# SiO₂, Si₃N₄, SiC and carbon: limits of the coexistence point at 1700 K

**Premises.** I write the solids as $MO_x$, $MN_y$, $MC_z$ and C, with $x=2$, $y=4/3$, $z=1$ for $M$ = Si. They are pure, their chemical potentials do not depend on pressure, and carbon is in excess. I admit no other condensed phase, so oxynitride and elemental $M$ are excluded. The gas is ideal and consists of CO and N₂. Per mole of $M$,

$$MO_x+(x+z)\,C = MC_z+x\,CO,\qquad K_1=(p_1/p_0)^{x},$$
$$MN_y+z\,C = MC_z+\tfrac y2\,N_2,\qquad K_2=(p_2/p_0)^{y/2}.$$

Index 1 means CO and index 2 means N₂. With gas yields $n_1=x$ and $n_2=y/2$, both results read $p_i^*=p_0K_i^{1/n_i}$.

**Why the point is unique.** Let $u_i=\ln(p_i/p_i^*)$. Relative to carbide, the Gibbs energy per mole of $M$, in units of $RT$ and with carbon and gas exchanged freely, is $-n_1u_1$ for oxide and $-n_2u_2$ for nitride. The lowest value wins:

- $u_1<0$ and $u_2<0$: carbide. This is the limit of low pressures.
- $n_1u_1>0$ and $n_1u_1>n_2u_2$: oxide. This is the limit of large $p_1$ at fixed $p_2$.
- $n_2u_2>0$ and $n_2u_2>n_1u_1$: nitride. This is the limit of large $p_2$ at fixed $p_1$.

All three tie only at $u_1=u_2=0$. The oxide–nitride border leaves this point along $n_1u_1=n_2u_2>0$, so there $p_2\propto p_1^{2x/y}$, a cube law for the silicon formulas.

## Dimensional analysis

I take the reaction enthalpies $\Delta H_i$ and entropies $\Delta S_i$ as positive and independent of temperature. Per mole of gas, $h_i=\Delta H_i/n_i$ and $s_i=\Delta S_i/n_i$. The six quantities $p_i^*,p_0,h_i,s_i,R,T$ carry three independent dimensions, which leaves three groups:

$$\ln\frac{p_i^*}{p_0}=\frac{s_i}{R}-\frac{h_i}{RT}=\frac{s_i}{R}\left(1-\frac{T_i}{T}\right),\qquad T_i=\frac{h_i}{s_i}.$$

The pressure crosses $p_0$ at $T_i$. Replacing $p_0$ by $\lambda p_0$ replaces $s_i$ by $s_i-R\ln\lambda$ and leaves $p_i^*$ unchanged. The index $z$ enters through $K_i$ alone.

## Regimes of each parameter

**Temperature and enthalpy.** Both act through $\epsilon_i=h_i/(RT)$. For small $\epsilon_i$,

$$p_i^*=p_0e^{s_i/R}\left(1-\epsilon_i+\tfrac12\epsilon_i^2-\dots\right).$$

For large $\epsilon_i$ the factor $e^{-\epsilon_i}$ falls faster than any power of $1/\epsilon_i$. The changeover is at $\epsilon_i=1$.

**Near $T_i$.** With $d_i=T/T_i-1$,

$$\ln\frac{p_i^*}{p_0}=\frac{s_i}{R}\,\frac{d_i}{1+d_i}=\frac{s_i}{R}\,d_i(1-d_i+\dots).$$

**Entropy.** For $s_i\ll R$, $p_i^*=p_0e^{-\epsilon_i}(1+s_i/R+\dots)$. For $s_i\gg R$ the growth is exponential, and the changeover is at $s_i=R$.

**Gas yield at fixed $K_i$.** For $n_i\gg|\ln K_i|$,

$$p_i^*=p_0\left[1+\frac{\ln K_i}{n_i}+\frac{(\ln K_i)^2}{2n_i^2}+\dots\right].$$

For $n_i\to0$ the pressure vanishes if $K_i<1$ and diverges if $K_i>1$. The changeover is at $n_i=|\ln K_i|$.

## Which gas carries the total pressure

Let $\Delta h=h_1-h_2>0$ and $\Delta s=s_1-s_2>0$. The ratio is

$$r=\frac{p_1^*}{p_2^*}=\exp\left[\frac{\Delta s}{R}\left(1-\frac{T_\times}{T}\right)\right],\qquad T_\times=\frac{\Delta h}{\Delta s}.$$

Below $T_\times$ I write the total as $p_2^*(1+r)$, and $r\to0$ as $T\to0$. Above it I write $p_1^*(1+1/r)$. Here the correction $1/r$ tends to $e^{-\Delta s/R}$, not to zero, so N₂ keeps a finite share.

## Numbers at 1700 K

I use a model with the silicon formulas and assumed values $\Delta H_1=$ 600 kJ/mol, $\Delta S_1=$ 340 J/(mol K), $\Delta H_2=$ 180 kJ/mol and $\Delta S_2=$ 105 J/(mol K), with $p_0=$ 100 kPa. The numbers belong to this model.

| Quantity | CO | N₂ |
|---|---|---|
| $T_i$ (K) | 1765 | 1714 |
| $h_i/(RT)$ | 21.2 | 19.1 |
| $\ln(p_i^*/p_0)$, first order in $d_i$ | −0.750 | −0.158 |
| same, second order | −0.777 | −0.159 |
| same, full | −0.778 | −0.159 |
| $p_i^*$ (kPa) | 45.9 | 85.3 |

The total is 131 kPa with $r=$ 0.538. The temperature lies below both $T_i$ and below $T_\times=$ 2400 K, a value that extends the premises to that temperature.

$p_1$, the CO pressure, is varied at a fixed temperature of 1700 K, and the lines show where two of the three solids tie in the model. They cross at the coexistence point: carbide holds the whole lower left quarter, where the oxide–nitride tie is not a border, nitride the upper left and oxide the lower right. In the upper right quarter the rising line separates nitride above it from oxide below it.

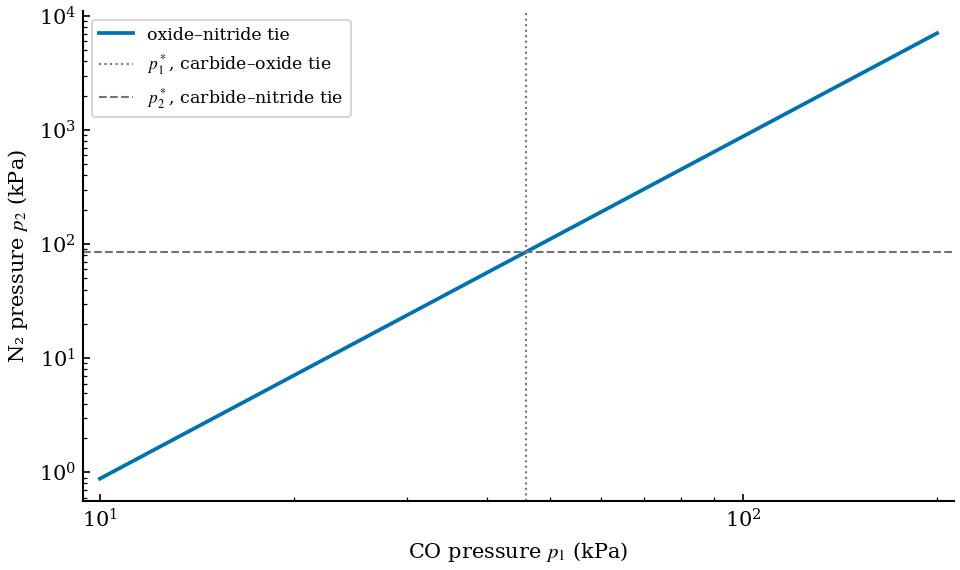

Raising $p_i^*$ by a factor $e$ takes a temperature step

$$\frac{T}{1-1/\epsilon_i}-T=\frac{T}{\epsilon_i}\left(1+\frac1{\epsilon_i}+\dots\right),\qquad \epsilon_i>1,$$

which is 84.1 K for CO and 93.9 K for N₂. An assumed increase of 10 kJ/mol in $\Delta H_1$ multiplies $p_1^*$ by $e^{-\delta H/(xRT)}=$ 0.702: the coexistence point moves along the CO axis, while $p_2^*$ stays fixed.